**Valley repopulation and the piezoresistance of n-type silicon**

Stress on a crystal with several conduction-band valleys can shift them relative to one another. Electrons then move to the lower valleys, and the conductivity can change. This tutorial derives the resulting piezoresistance coefficients from the Boltzmann equation and applies them to an n-Si strain gauge.

**1. Premises and conventions**

1. The conduction band has equivalent ellipsoidal valleys. For n-Si the model takes six valleys on the <100> axes. Opposite valleys shift together and have the same mobility tensor, so they form three pairs, named x, y and z.
2. Each valley has a longitudinal mass m_l along its unit axis vector a and a transverse mass m_t perpendicular to it.
3. The electrons are non-degenerate. Without a field, all valleys share one chemical potential ζ and one temperature T.
4. Strain shifts the edge of valley i by

   E_i = Ξ_d (ε_xx + ε_yy + ε_zz) + Ξ_u a_i·ε·a_i.

   Here ε is the strain tensor, and Ξ_d and Ξ_u are deformation potentials. Electron energy is counted upwards.
5. Strain leaves the masses unchanged, and also the relaxation times as functions of the energy above the valley edge.
6. The electron density n is fixed when the coefficients π are defined.
7. The crystal is cubic and linearly elastic, and the electric field is weak enough for a linear response.

Tensile stress X is positive, e is the positive elementary charge, and k is Boltzmann's constant. With axes along the cube edges, Hooke's law reads

ε_xx = S11 X_xx + S12 (X_yy + X_zz),  2ε_xy = S44 X_xy,

and cyclic permutations. The piezoresistance coefficients are defined by

δρ_xx/ρ0 = π11 X_xx + π12 (X_yy + X_zz),  δρ_xy/ρ0 = π44 X_xy,

again with cyclic permutations. The unstrained resistivity is ρ0.

**2. Mobility of one valley**

Let w be the energy above the edge of valley i. Without a field the occupation is

f0 = exp[(ζ − E_i − w)/kT].

Apply a field F along a principal axis b of the ellipsoid. The force on an electron is −eF. In the relaxation-time approximation, the deviation g from f0 decays with a time τ_b(w), so the steady linearised Boltzmann equation is

−e F v_b ∂f0/∂w = −g/τ_b.

Since ∂f0/∂w = −f0/kT, it follows that

g = −e F v_b τ_b f0/kT.

The current density is the sum of −e v_b g over the states. Per unit field, the valley therefore contributes

σ_b = (e² n_i/kT) ⟨v_b² τ_b⟩,

where n_i is its electron density and the brackets denote an average over f0.

To do the angular part, use scaled momenta p_b = ħk_b/√m_b, with k_b measured from the valley minimum. Then w = (p_1² + p_2² + p_3²)/2, and surfaces of constant w are spheres. On such a sphere the average of p_b² is 2w/3. Because v_b = p_b/√m_b, the average of v_b² is 2w/(3m_b).

The remaining average has the weight √w exp(−w/kT), for which ⟨w⟩ = 3kT/2. Writing σ_b = e n_i μ_b gives

μ_b = (e/m_b) ⟨w τ_b⟩/⟨w⟩.

The edge energy E_i has cancelled. A shifted valley thus keeps its mobilities μ_l and μ_t, and strain acts through the populations n_i. Define

r = μ_t/μ_l.

If the relaxation time is the same for both directions, r = m_l/m_t.

For any direction of the field, the mobility tensor of valley i is

M_i = μ_t 1 + (μ_l − μ_t) a_i a_iᵀ,

since this has eigenvalue μ_l along a_i and μ_t perpendicular to it.

**3. Conductivity without strain**

Each of the three pairs holds n/3 electrons per volume. Along x, the x pair contributes μ_l and the other two contribute μ_t. Hence

σ0 = n e (μ_l + 2μ_t)/3.

The same value holds along y and z, and the off-diagonal elements vanish. The unstrained conductivity is isotropic.

**4. Repopulation at fixed density**

The masses are unchanged, so all pairs keep the same effective density of states. Fixing the total density eliminates ζ:

n_i = n exp(−E_i/kT) / Σ_j exp(−E_j/kT).

For shifts small compared with kT, replace exp(−E_i/kT) by 1 − E_i/kT. With Ē the mean of the three shifts, first order gives

δn_i = −(n/3)(E_i − Ē)/kT.

The Ξ_d term is common to all valleys and drops out. For the x pair, a·ε·a = ε_xx, so

δn_x = −(n/3)(Ξ_u/kT)[ε_xx − (ε_xx + ε_yy + ε_zz)/3].

The three changes sum to zero, as fixed n requires.

**5. Change of conductivity and resistivity**

Along x,

δσ_xx = e[μ_l δn_x + μ_t(δn_y + δn_z)].

Insert δn_y + δn_z = −δn_x:

δσ_xx = e(μ_l − μ_t) δn_x.

Divide by σ0, insert δn_x, and express the mobilities through r:

δσ_xx/σ0 = (Ξ_u/kT) [(r − 1)/(2r + 1)] [ε_xx − (ε_xx + ε_yy + ε_zz)/3].

The sign has turned because μ_l − μ_t = −μ_l(r − 1).

Resistivity is the inverse of the conductivity tensor. Since the unstrained tensor is isotropic, first order gives δρ_jk/ρ0 = −δσ_jk/σ0 for every element.

**6. The three coefficients for <100> valleys**

Apply a uniaxial stress X along x. Then ε_xx = S11 X and ε_yy = ε_zz = S12 X. The mean normal strain is (S11 + 2S12)X/3, so the deviations from it are

- along x: (2/3)(S11 − S12)X;
- along y and z: −(1/3)(S11 − S12)X.

The first deviation gives the longitudinal coefficient:

**π11 = −(2/3) [Ξ_u (S11 − S12)/kT] (r − 1)/(2r + 1).**

The second gives δρ_yy/ρ0 with the opposite sign and half the magnitude:

**π12 = −π11/2.**

A shear stress X_xy produces the strain ε_xy. For an axis vector along a cube edge, a·ε·a contains no off-diagonal strain. No valley shifts, no electrons move, and therefore

**π44 = 0.**

For Ξ_u > 0, S11 > S12 and r > 1, π11 is negative. Tension along x raises the x pair, and its electrons move to the y and z pairs, where the mobility along x is the larger value μ_t.

**7. Orientation of the gauge**

Let both the stress and the current point along a unit vector d. The stress tensor is X_jk = X d_j d_k. Because π44 = 0, the relative change of longitudinal resistivity is

δρ_d/ρ0 = X Σ_j d_j² [π11 d_j² + π12(1 − d_j²)].

With π12 = −π11/2 and Σ_j d_j² = 1, the longitudinal coefficient becomes

π_d = (π11/2)(3 Σ_j d_j⁴ − 1).

The sum of fourth powers lies between 1/3 and 1. Three directions follow:

- [100]: the sum is 1, and the coefficient is π11;
- [110]: the sum is 1/2, and the coefficient is π11/4;
- [111]: the sum is 1/3, and the coefficient is zero, because all valleys shift equally.

In this model a longitudinal gauge has its largest piezoresistance coefficient, in magnitude, along a cube edge.

**8. Valleys on the <111> axes**

Now take four equivalent pairs of valleys with axes (±1, ±1, ±1)/√3, keeping the other premises. The squared components of each axis vector are all 1/3. Normal strains therefore shift every valley by the same amount, so

π11 = π12 = 0.

Under a shear stress X_xy, let s_i = ±1 be the sign of a_x a_y for pair i. Then

a_i·ε·a_i = 2a_x a_y ε_xy = s_i S44 X_xy/3.

Two pairs have s_i = +1 and two have s_i = −1, so the mean shift is zero. With n/4 electrons per volume in each unstrained pair,

δn_i = −(n/4) s_i Ξ_u S44 X_xy/(3kT).

The xy element of M_i is (μ_l − μ_t)s_i/3. Summing over the four pairs, with s_i² = 1, gives

δσ_xy = −n e(μ_l − μ_t) Ξ_u S44 X_xy/(9kT).

The unstrained conductivity is again n e(μ_l + 2μ_t)/3. Division and the change of sign from conductivity to resistivity yield

**π44 = −[Ξ_u S44/(3kT)] (r − 1)/(2r + 1).**

Among the three coefficients, π44 alone survives for <111> valleys when r ≠ 1, with Ξ_u and S44 non-zero.

**9. Finite shifts in the <100> model**

The populations in section 4 can also be kept without expansion. For uniaxial stress along x, define the relative shift of the x pair in units of kT:

Δ = Ξ_u (S11 − S12)X/kT.

The densities are n_x = n e^(−Δ)/(2 + e^(−Δ)) and n_y = n_z = n/(2 + e^(−Δ)). Inserting them into the conductivity along x gives

ρ_xx/ρ0 = (2r + 1)(2 + e^(−Δ)) / [3(2r + e^(−Δ))].

The slope of this expression at X = 0 is π11. For large positive Δ the x pair empties and the ratio tends to (2r + 1)/(3r). For large negative Δ all electrons gather in the x pair and the ratio tends to (2r + 1)/3.

**10. From resistivity to gauge factor**

Consider a bar of length L and cross-section A along [100], with stress and current along its length. Let it contain a fixed number N of electrons, as for fully ionised donors in a neutral bar. Its density is n = N/(LA), and its resistivity is 1/(e n μ̄), where μ̄ is the population-averaged mobility along the bar. Its resistance is therefore

R = L²/(e N μ̄).

The density changes slightly with volume here, and this formula includes that change. At fixed n, the relative change of resistivity is −δμ̄/μ̄ = π11 X. The longitudinal strain is S11 X. The gauge factor, defined as the relative resistance change per longitudinal strain, is thus

G = (δR/R)/(S11 X) = 2 + π11/S11.

The compliances follow from the stiffnesses. For uniaxial stress, X = C11 ε_xx + 2C12 ε_yy and 0 = C12 ε_xx + (C11 + C12)ε_yy. Subtracting the second equation from the first gives

S11 − S12 = 1/(C11 − C12).

Adding twice the second equation to the first gives S11 + 2S12 = 1/(C11 + 2C12). Combining the two results,

S11 = (1/3)[1/(C11 + 2C12) + 2/(C11 − C12)].

**11. Numerical illustration: an n-Si gauge**

A gauge along [100] is held at 300 K under a tensile stress of 20 MPa. The compiled stiffnesses of Si are C11 = 165.64 GPa and C12 = 63.94 GPa (Oses 2018, temperature not stated); they are used here at the gauge temperature. The model further uses an assumed deformation potential Ξ_u = 9 eV and an assumed mobility ratio r = 5.

**Elastic response.** The stiffnesses give S11 − S12 = 9.83 TPa⁻¹ and S11 = 7.69 TPa⁻¹. The longitudinal strain is 0.0154 percent.

**Valley shift.** The x pair rises relative to the other two by 1.77 meV, while kT = 25.9 meV. Hence Δ = 0.0685. The share of electrons in the x pair falls from one third to 31.8 percent.

**Coefficients.** The formulas of section 6 give

- π11 = −0.830 GPa⁻¹;
- π12 = 0.415 GPa⁻¹;
- π44 = 0.

**Resistivity at fixed density.** The linear result is δρ_xx/ρ0 = −1.66 percent. The finite-shift formula gives −1.61 percent. Across the stress direction, the linear result is δρ_yy/ρ0 = 0.830 percent.

The finite-shift curve touches the straight line of the linear result at zero stress and lies above it on both sides: tension lowers the resistivity by less than the linear result, towards the limit of an empty x pair, and compression raises it by more. Plotted is δρ_xx/ρ0 at fixed density against the stress X along [100], with T = 300 K, Ξ_u = 9 eV and r = 5 held fixed.

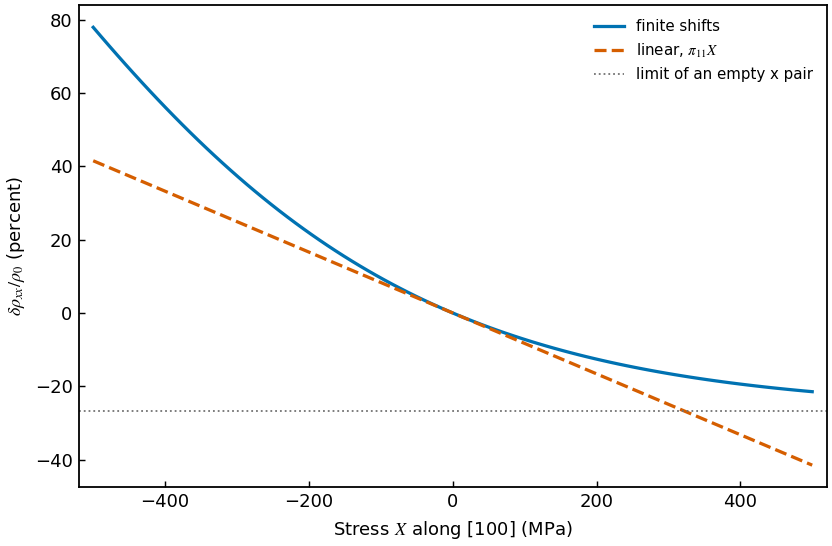

**Gauge output.** The gauge factor is G = −106. To first order, the resistance changes by −1.63 percent, including the changes of length, cross-section and electron density.

These electrical values belong to the model with the assumed Ξ_u and r. The negative gauge factor means that tension lowers the resistance of this [100] gauge.